# Thickness period of the absorber reflectance swing

> An absorber film of thickness $d$ and complex refractive index $n$ lies on a multilayer mirror. Light of vacuum wavelength $\lambda$ arrives at angle $\theta$ from the normal. Interference between the light reflected at the top of the absorber and the light returned by the multilayer makes the reflectance $\mathcal R(d)$ swing with the thickness period
> $$P=\frac{\lambda}{2\,\mathrm{Re}\sqrt{n^2-\sin^2\theta}} .$$

The comments below take this statement phrase by phrase and supply the steps between its words and its formula.

### 1. "An absorber film lies on a multilayer mirror": the premises

The film is flat, laterally uniform, isotropic and non-magnetic, with sharp faces. Vacuum lies above it. The multilayer below is also laterally uniform, and it stays the same when $d$ changes. The light is a monochromatic plane wave with $0\le\theta<\pi/2$.

Fields vary as $e^{-i\omega t}$, and $z$ points into the mask, with the top of the absorber at $z=0$. With this sign convention an absorbing film has
$$n=n_r+i\kappa,\qquad n_r>0,\quad \kappa>0 .$$
The vacuum wavenumber is $k_0=2\pi/\lambda$.

### 2. "$\sqrt{n^2-\sin^2\theta}$": a wavenumber across the film

Lateral uniformity conserves the wavenumber along the surface, $k_0\sin\theta$. Inside the film the wave equation then requires, for the component $\beta$ along $z$,
$$\beta^2+k_0^2\sin^2\theta=n^2k_0^2 .$$
Hence
$$\beta=k_0 s,\qquad s=\sqrt{n^2-\sin^2\theta}=s'+is'' .$$

The square root has two signs. The wave $e^{i\beta z}$ travelling down must decay with depth, so $s''>0$. The imaginary part of $s^2$ gives $s's''=n_r\kappa>0$, so $s'>0$ as well. The real part $\beta'=k_0s'$ sets the phase, and the imaginary part $\beta''=k_0s''$ sets the decay.

### 3. The same root as a path difference

For a real index $n>\sin\theta$ the root also follows from rays, provided that the lateral offset is counted. Let $\theta_f$ be the angle inside the film, with $\sin\theta=n\sin\theta_f$. Down and up, the ray covers the optical path $2nd/\cos\theta_f$. It emerges displaced sideways by $2d\tan\theta_f$. The ray reflected at the top has meanwhile covered $2d\tan\theta_f\sin\theta$ in vacuum before reaching the same outgoing wavefront. The difference is
$$\frac{2nd}{\cos\theta_f}-2d\tan\theta_f\,n\sin\theta_f
=\frac{2nd\,(1-\sin^2\theta_f)}{\cos\theta_f}=2nd\cos\theta_f=2d\sqrt{n^2-\sin^2\theta}.$$

The cosine therefore ends in the numerator, although each leg of the path has it in the denominator. The factor 2 is the double crossing of the film.

### 4. "Re": the real part is taken after the root

Put $U=\mathrm{Re}(s^2)=n_r^2-\kappa^2-\sin^2\theta$. The two real equations $s'^2-s''^2=U$ and $s's''=n_r\kappa$ give a quadratic equation for $s'^2$, whose positive root is
$$s'^2=\tfrac12\left[U+\sqrt{U^2+4n_r^2\kappa^2}\right].$$

Since $s'^2=U+s''^2$, taking the real part before the root would give too small an $s'$ when $U>0$, and so too long a period. At normal incidence $s=n$. The absorption then drops out of the period, and $P=\lambda/(2n_r)$.

### 5. "Light reflected" and "light returned": one amplitude

Take s polarisation first, with the electric field $E$ parallel to the surface. Let $q_0=k_0\cos\theta$. Above the film $E=e^{iq_0z}+re^{-iq_0z}$. Inside it $E=A\,(e^{i\beta z}+\Gamma e^{-i\beta z})$.

Let $r_2$ be the ratio of upward to downward field at the multilayer, $z=d$, seen from inside the film. Then $\Gamma e^{-i\beta d}=r_2e^{i\beta d}$, so
$$\Gamma=r_2\,e^{2i\beta d}.$$

Continuity of $E$ and of $dE/dz$ at $z=0$ gives
$$1+r=A(1+\Gamma),\qquad 1-r=YA(1-\Gamma),\qquad Y=\beta/q_0 .$$
Divide the second equation by the first, and write $Y=(1-r_1)/(1+r_1)$, which defines
$$r_1=\frac{q_0-\beta}{q_0+\beta}.$$
This is the reflection amplitude of the top face alone. Solving for $r$,
$$r=\frac{r_1+\Gamma}{1+r_1\Gamma}.$$

For p polarisation the same steps apply to the magnetic field. It is continuous together with $n^{-2}\,dH/dz$, so $Y$ becomes $\beta/(n^2q_0)$. The amplitudes $r_1$ and $r_2$ change, but the factor $e^{2i\beta d}$ does not.

### 6. "The multilayer": its amplitude inside the film

The amplitude $r_2$ differs from the amplitude $r_b$ that the bare multilayer has in vacuum. No layer-by-layer calculation is needed to convert one into the other. The multilayer fixes the ratio of $dE/dz$ to $E$ at its upper face, whatever medium lies above, so $r_2$ does not depend on $d$. At $d=0$ the film is absent and $r$ must equal $r_b$:
$$\frac{r_1+r_2}{1+r_1r_2}=r_b
\quad\Longrightarrow\quad
r_2=\frac{r_b-r_1}{1-r_1r_b}.$$

Any phase that the multilayer adds is contained in $r_2$. It shifts the swing along the thickness axis and leaves $P$ unchanged.

### 7. "Period": what repeats

Write $\Gamma=g\,e^{i\varphi}$, $r_1=\rho\,e^{i\varphi_1}$ and $r_2=g_0e^{i\varphi_2}$. Then
$$g=g_0e^{-2\beta''d},\qquad \varphi=\varphi_2+2\beta'd,$$
and the reflectance $\mathcal R=|r|^2$ is
$$\mathcal R=\frac{\rho^2+g^2+2\rho g\cos(\varphi-\varphi_1)}{1+\rho^2g^2+2\rho g\cos(\varphi+\varphi_1)} .$$

At fixed $g$ this expression returns to its value when $\varphi$ grows by $2\pi$. The required thickness step obeys $2\beta'P=2\pi$, hence
$$P=\frac{\pi}{\beta'}=\frac{\lambda}{2s'} .$$

The period is thus that of the interference phase. Over one period $g$ itself shrinks by the factor $e^{-2\pi s''/s'}$.

### 8. Repeated reflections do not bring in another period

The amplitude can be rearranged as
$$r=r_1+\frac{(1-r_1^2)\,\Gamma}{1+r_1\Gamma}
=r_1+(1-r_1^2)\,\Gamma\left(1-r_1\Gamma+r_1^2\Gamma^2-\dots\right),$$
where the series requires $|r_1\Gamma|<1$. The first term comes from the top face. The next is light returned once by the multilayer, and the later ones are light returned two or more times. The term in $\Gamma^j$ carries the phase $j\varphi$. All these phases advance by whole multiples of $2\pi$ when $d$ grows by $P$. Repeated reflection changes the shape of the swing and not its period.

### 9. "Swing": the slope of the reflectance

A decaying curve might lack maxima, or might space them differently from $P$. Its slope decides. From here to the end the polarisation is s, and $g_0<1$ is assumed.

Since $d\Gamma/dd=2i\beta\Gamma$ and $dr/d\Gamma=(1-r_1^2)/(1+r_1\Gamma)^2$,
$$\frac1r\frac{dr}{dd}=\frac{2i}{X},\qquad
X=\frac{(r_1+\Gamma)(1+r_1\Gamma)}{\beta(1-r_1^2)\Gamma}
=\frac{1+r_1^2+r_1(\Gamma+1/\Gamma)}{\beta(1-r_1^2)} .$$
The definition of $r_1$ gives
$$\frac{1+r_1^2}{1-r_1^2}=\frac{q_0^2+\beta^2}{2q_0\beta},\qquad
\frac{r_1}{1-r_1^2}=\frac{q_0^2-\beta^2}{4q_0\beta}.$$
With $D=q_0^2/\beta^2-1$ this turns $X$ into
$$X=\frac1{q_0}+\frac{D}{4q_0}\left(2+\Gamma+\frac1\Gamma\right)
=\frac1{q_0}+\frac{D}{4q_0}\frac{(1+\Gamma)^2}{\Gamma}.$$

The first term is real. Because $d\ln\mathcal R/dd=2\,\mathrm{Re}(2i/X)=4\,\mathrm{Im}X/|X|^2$,
$$\frac{d\mathcal R}{dd}=\frac{|\beta(1-r_1^2)\Gamma|^2}{q_0|1+r_1\Gamma|^4}\;
\mathrm{Im}\!\left[D\,\frac{(1+\Gamma)^2}{\Gamma}\right].$$
The division by $r$ has cancelled, so by continuity the formula also holds where $r=0$.

### 10. One maximum and one minimum in each cycle

Two angles simplify the bracket. The first is the constant $\varepsilon=\arg D$. Since $\mathrm{Im}\,\beta^2>0$, the imaginary part of $D$ is negative, and $-\pi<\varepsilon<0$.

The second is an angle $\alpha$, continuous in $d$, defined by
$$(1+g)\cos\tfrac{\varphi}{2}=N\cos\alpha,\qquad (1-g)\sin\tfrac{\varphi}{2}=N\sin\alpha,\qquad N=|1+\Gamma|>0 .$$
It lies in the same quadrant as $\varphi/2$. Now
$$(1+\Gamma)e^{-i\varphi/2}=e^{-i\varphi/2}+g\,e^{i\varphi/2}=Ne^{-i\alpha},$$
and squaring gives $(1+\Gamma)^2/\Gamma=(N^2/g)\,e^{-2i\alpha}$. The slope becomes
$$\frac{d\mathcal R}{dd}=-K\sin(2\alpha-\varepsilon),\qquad
K=\frac{g\,|\beta|^2|1-r_1^2|^2\,|D|\,|1+\Gamma|^2}{q_0|1+r_1\Gamma|^4}>0 .$$

Differentiating the definition of $\alpha$ gives
$$\frac{d\alpha}{dd}=\frac{(1-g^2)\,\beta'+2g\,\beta''\sin\varphi}{N^2}.$$
This is positive for every phase if
$$\frac{2g}{1-g^2}<\frac{\beta'}{\beta''} .$$
The left side falls as $d$ grows, so it suffices that the condition holds for $g_0$. Then $\alpha$ rises steadily. The slope passes from positive to negative at $2\alpha-\varepsilon=2\pi m$, which is a maximum, and from negative to positive at $2\alpha-\varepsilon=(2m+1)\pi$, which is a minimum, with $m$ an integer. Maxima and minima alternate.

### 11. The distance between neighbouring maxima is not quite $P$

Let $\tau=|\tan(\varepsilon/2)|$. Since $\tan\alpha=\frac{1-g}{1+g}\tan\frac{\varphi}{2}$, the turning points lie at
$$\varphi_{\max}=2\pi m-2\arctan\!\left(\frac{1+g}{1-g}\,\tau\right),$$
$$\varphi_{\min}=(2m+1)\pi-2\arctan\!\left(\frac{1-g}{1+g}\,\tau\right).$$
In each line $g$ is taken at the turning point itself.

As $d$ grows, $g$ falls. The arctangent in the first line then falls, so successive maxima are more than $2\pi$ apart in phase. The arctangent in the second line rises, so successive minima are less than $2\pi$ apart. Dividing by $2\beta'$ turns phase into thickness:
$$d_{\max}^{(m+1)}-d_{\max}^{(m)}>P>d_{\min}^{(m+1)}-d_{\min}^{(m)} .$$

For $g\to0$ both arctangents tend to the constant $|\varepsilon|/2$, and both spacings tend to $P$. A period read from maxima is therefore too long, and one read from minima is too short. The two readings enclose $P$.

### 12. Illustration: a low-index ruthenium film

The film is a model of a low-index ruthenium absorber, with assumed $n_r=$ 0.89 and assumed $\kappa=$ 0.02. The wavelength is 13.5 nm and the angle of incidence is 6°. The root and the period follow:
$$s'=0.8838,\qquad s''=0.0201,\qquad P=\frac{\lambda}{2s'}=7.64\ \text{nm}.$$

To draw the swing itself, the bare multilayer needs an amplitude $r_b$. Its reflectance $|r_b|^2$ is assumed to be 0.65, and its phase is assumed to be 1 rad. Comment 6 then gives $g_0=$ 0.813. The left side of the condition in comment 10 is 4.78 at $d=0$, below the right side, 43.9. Maxima and minima therefore alternate at every thickness of this model.

Four successive turning points of the full expression for $\mathcal R$ in comment 7 are:

| Turning point | Thickness (nm) | Reflectance (%) |
|---|---|---|
| minimum | 48.16 | 7.56 |
| maximum | 51.62 | 13.1 |
| minimum | 55.79 | 5.27 |
| maximum | 59.30 | 10.4 |

The maxima are 7.678 nm apart and the minima 7.624 nm. They enclose the period $P=$ 7.637 nm, as comment 11 requires. The thicknesses and reflectances in the table depend on the assumed multilayer; the period depends on $\lambda$, $\theta$, $n_r$ and $\kappa$ alone.

The reflectance $\mathcal R$ is plotted against the absorber thickness $d$ for $\lambda=$ 13.5 nm, $\theta=$ 6°, $n_r=$ 0.89, $\kappa=$ 0.02 and the assumed multilayer with $|r_b|^2=$ 0.65 and a phase of 1 rad, with the four turning points of the table marked. The second curve is $g^2$, the value that $\mathcal R$ would have without reflection at the top face ($r_1=0$). It falls steadily, while the full reflectance swings above and below it, with successive maxima becoming lower.

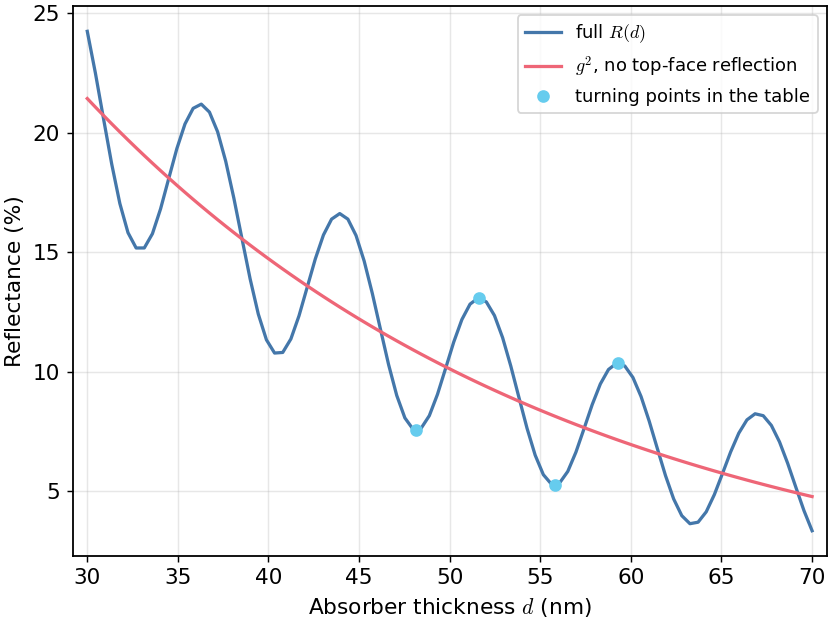

